# Conserved nonlinearity from the adatom density on terraces

## Premises and conventions

I want the slope-dependent current that unequal terraces produce during growth, and the term it leaves in the height equation when the surface is nearly flat. I use these premises.

- The surface varies along $x$ only. Steps are straight, run perpendicular to $x$, and have height $a$. The mean surface height is $h(x,t)$, its slope is $m=h_x$, and subscripts $x$ and $t$ denote derivatives.
- $F$ is the number of atoms arriving per area and time. Each incorporated atom adds the crystal volume $\Omega$. For a compound, this treats the group-III atom as the adatom and counts the group-V partner in $\Omega$. Nothing desorbs.
- Adatoms diffuse with a constant coefficient $D_s$ and have density $n$. Every step edge is a perfect sink for adatoms from either side, so $n=0$ there.
- The density is quasi-stationary: it relaxes before the steps move appreciably. With the layer rate $R=\Omega F/a$ and sink spacing $\ell$, this requires $R\ell^2/D_s\ll1$.
- The miscut varies slowly, so neighbouring terraces have nearly equal lengths. I keep the leading order in this variation.

The current $J$ counts adatoms per length of step direction and time, and is positive towards $+x$.

## One terrace

On a terrace $0<x<l$ the density obeys

$$D_s n''+F=0,\qquad n(0)=n(l)=0 .$$

Integrating twice gives a parabola, and the two boundary values fix its constants:

$$n(x)=\frac{F}{2D_s}\,x(l-x).$$

Its mean over the terrace is

$$\bar n=\frac1l\int_0^l n\,dx=\frac{F}{2D_s l}\left(\frac{l^3}{2}-\frac{l^3}{3}\right)=\frac{F l^2}{12D_s}.$$

The local current is $j=-D_s n'=F(x-l/2)$. Each edge receives $Fl/2$, half of what lands on the terrace. The integral of $j$ over the terrace vanishes, so a single terrace carries no net current. What survives is the first moment,

$$\int_0^l\left(x-\frac l2\right)j\,dx=\frac{Fl^3}{12}.$$

This moment produces a large-scale current once the terraces differ.

## From terraces to a smooth current

I average with a smooth, normalised window $w$ that covers many terraces but is narrow compared with the distance over which the miscut changes:

$$\bar n(x)=\int w(x-x')\,n(x')\,dx',\qquad J(x)=-D_s\int w(x-x')\,\frac{dn}{dx'}\,dx'.$$

The density is continuous, because it vanishes on both sides of each step. Integration by parts therefore leaves no contributions from the steps, and

$$J=-D_s\,\frac{\partial \bar n}{\partial x}.$$

The first moment gives the same answer. Let $c$ be the centre of a terrace. Across that terrace I expand $w(x-x')\simeq w(x-c)-w'(x-c)(x'-c)$. The first term multiplies the vanishing integral of $j$. The second gives

$$J=-\frac{\partial}{\partial x}\sum_{\text{terraces}}w(x-c)\,l\,\frac{Fl^2}{12}=-\frac{F}{12}\frac{\partial l^2}{\partial x},$$

since a sum over terraces weighted with $l$ becomes an integral over $x$.

On a surface with steps of one sign, $l=a/|m|$. Hence

$$J=-\frac{Fa^2}{12}\frac{\partial}{\partial x}\left(\frac1{m^2}\right)=\frac{Fa^2}{6}\,\frac{m_x}{m^3}.$$

The diffusion coefficient has cancelled: a larger $D_s$ lowers the density by the factor by which it raises the mobility. The smoothed current points from regions of long terraces, where the mean density is high, to regions of short ones.

## The height equation

Let $S$ be the smoothed rate, per area, at which adatoms enter the crystal. Adatom balance and crystal growth read

$$\bar n_t+J_x=F-S,\qquad h_t=\Omega S .$$

In the quasi-stationary limit I drop $\bar n_t$, which gives

$$h_t=\Omega F-\Omega J_x=\Omega F+\frac{\Omega F}{12}\,(l^2)_{xx}.$$

## Check by moving the steps

I can obtain this equation without defining a smoothed current. Take steps that descend towards $+x$, at positions $X(k,t)$ with integer $k$ increasing with $x$. Each step collects half the atoms from each adjacent terrace, so

$$X_t(k)=R\,\frac{X(k+1)-X(k-1)}{2}=R\left(X'+\frac{X'''}{6}+\dots\right),$$

where primes denote derivatives with respect to $k$, now treated as continuous.

A step keeps its height while it moves. Thus $h(X(k,t),t)=\text{const}-ak$, which implies

$$h_t+h_xX_t=0,\qquad h_x=-\frac{a}{X'} .$$

Solving for $h_t$ gives

$$h_t=\frac{aX_t}{X'}=aR\left(1+\frac{X'''}{6X'}\right).$$

Now $X'=l$ and $d/dk=l\,d/dx$. Therefore $X''=l\,l_x=(l^2)_x/2$ and $X'''=l\,(l^2)_{xx}/2$, so

$$h_t=aR\left[1+\frac{(l^2)_{xx}}{12}\right].$$

With $aR=\Omega F$ this is the previous equation, including its sign and the factor $1/12$.

## Nucleation on nearly flat parts

The expression $l=a/|m|$ diverges as $m\to0$. On long terraces islands nucleate, and their edges are sinks too. I therefore replace $l$ in the mean density by an effective sink spacing $\ell(m)$:

$$\bar n=\frac{F\ell^2}{12D_s}.$$

The nucleation length $l_D$ is defined by $\ell(0)=l_D$, so it is fixed by the mean density on a flat region. The average now also runs over many nucleation events. Since the island edges are perfect sinks as well, the relation $J=-D_s\bar n_x$ still holds.

The crossover between the two regimes needs a premise. A sharp cut, $\ell=\min(l,l_D)$, makes $\ell$ constant for $|m|<a/l_D$. The current would then vanish there, and no small-slope term would result. I instead assume a smooth crossover in which the inverse squares add:

$$\frac1{\ell^2}=\frac1{l_D^2}+\frac{m^2}{a^2},\qquad \ell^2=\frac{l_D^2}{1+u},\qquad u=\left(\frac{l_Dm}{a}\right)^2 .$$

For $l_D\to\infty$ this returns $\ell^2=a^2/m^2$. The current for any slope is

$$J=-\frac F{12}\frac{\partial\ell^2}{\partial x}=\frac{F l_D^4}{6a^2}\,\frac{m\,m_x}{(1+u)^2}.$$

For $u\ll1$ the effective spacing expands as

$$\ell^2=l_D^2-\frac{l_D^4}{a^2}m^2+O(m^4).$$

The constant $l_D^2$ drops out of the gradient, leaving

$$J=\frac{F l_D^4}{12a^2}\,\frac{\partial}{\partial x}(h_x^2).$$

Inserting this into the height equation gives the conserved nonlinearity:

$$\boxed{\,h_t=\Omega F-\lambda\,(h_x^2)_{xx},\qquad \lambda=\frac{\Omega F\,l_D^4}{12a^2}\,}$$

The dependence on $l_D$ is less special than the coefficient. Suppose $\ell^2=l_D^2\,g(u)$ with any smooth $g(u)=1-cu+O(u^2)$. The same steps then give $c\lambda$ in place of $\lambda$. The fourth power of $l_D$ follows from the scaling form, while $c=1$ belongs to the crossover I chose.

How far does the small-slope current hold as the surface becomes steeper? The figure shows the current for the chosen crossover at fixed $m_x>0$, scaled so that no other parameter remains, together with its small-slope form and the current without nucleation. The full current first follows the small-slope line, bends away to a maximum at $l_Dm/a$ = 0.577, where that line is already too high by a factor of 1.78, and then falls towards the result without nucleation.

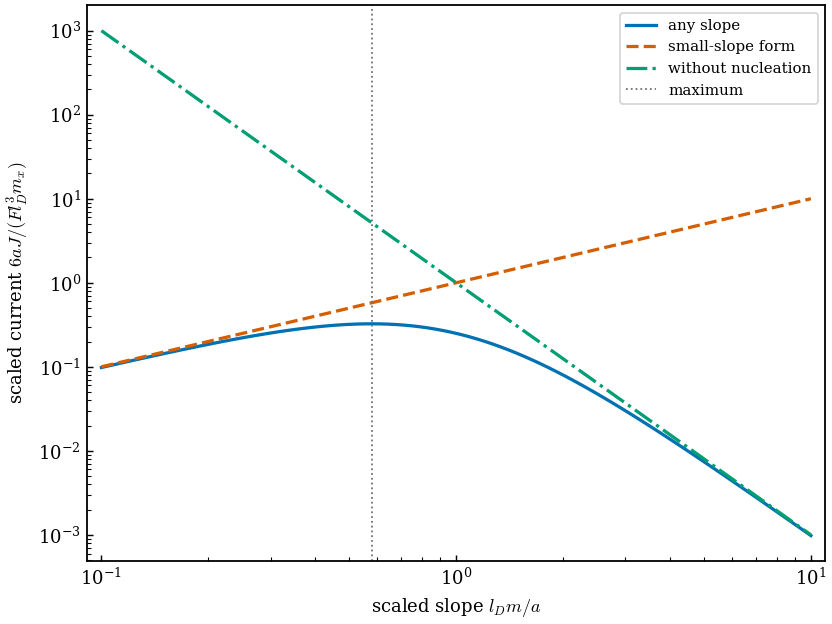

The term is a total derivative. Over a period of a surface with periodic slope it integrates to zero, so it redistributes material without changing the mean growth rate.

## What the term does on a tilted surface

I write $h=\Omega Ft+m_0x+H(x,t)$ with a constant mean slope $m_0$. Then

$$H_t=-2\lambda m_0H_{xxx}-\lambda(H_x^2)_{xx}.$$

To first order in $H$, a sinusoidal ripple of wavenumber $q$ keeps its amplitude and moves:

$$H=\frac{m_1}{q}\sin\!\left[q(x+v_dt)\right],\qquad v_d=2\lambda m_0q^2 .$$

Substitution confirms this, because $H_t=m_1v_d\cos[\dots]$ and $H_{xxx}=-m_1q^2\cos[\dots]$. For $m_0>0$ the surface rises towards $+x$ and the ripple moves towards $-x$, which is downhill.

The quadratic part adds the second harmonic. At $t=0$ the slope is $m=m_0+m_1\cos qx$, and the full small-slope term gives

$$h_t-\Omega F=2\lambda q^2m_1\left(m_0\cos qx+m_1\cos2qx\right).$$

For $0<m_1<m_0$, the steepest place, $x=0$, gains height at the rate $2\lambda q^2m_1(m_0+m_1)$. The shallowest place, $x=\pi/q$, loses height relative to uniform growth at the rate $2\lambda q^2m_1(m_0-m_1)$. This agrees with the current running towards steeper parts.

## Numerical illustration: a model of GaAs(001) with varying miscut

I take a model surface of the GaAs(001) kind at 580 °C, growing at 0.3 nm/s. The assumed model parameters are a step height $a$ of 0.3 nm, a nucleation length $l_D$ of 50 nm and a diffusion coefficient $D_s$ of 10⁶ nm²/s at this temperature. The numbers below are therefore results of the model.

The prescribed slope is $m=m_0+m_1\cos qx$ with $m_0$ = 0.001, $m_1$ = 0.0005 and a period of 5000 nm. The mean miscut is 0.0573°.

First I check the premises.

- **Quasi-stationary density:** $Rl_D^2/D_s$ is 0.00250.
- **Slow variation:** the largest nominal step spacing, $a/(m_0-m_1)$, is 600 nm, less than one fifth of the period.
- **Small slope:** at the steepest place $u$ is 0.0625.

The mean adatom coverage on a flat part, $\Omega\bar n/a=Rl_D^2/(12D_s)$, is 2.08 × 10⁻⁴ of a layer.

The coefficient of the nonlinearity is

$\lambda$ = 1.74 × 10⁶ nm³/s.

It gives these local departures from uniform growth at $t=0$:

| Place | $h_t-\Omega F$ in nm/s |
|---|---|
| steepest, $x=0$ | 4.11 × 10⁻⁶ |
| shallowest, $x=\pi/q$ | −1.37 × 10⁻⁶ |

At the steepest place $m_x=0$, so the current for any slope gives the small-slope rate multiplied by $(1+u)^{-2}$. This factor is 0.886, and the corrected rate is 3.64 × 10⁻⁶ nm/s.

The first-order drift speed of the miscut pattern is 0.00548 nm/s downhill. During 3600 s of growth the model deposits 1080 nm, and the first-order pattern shifts by 19.7 nm.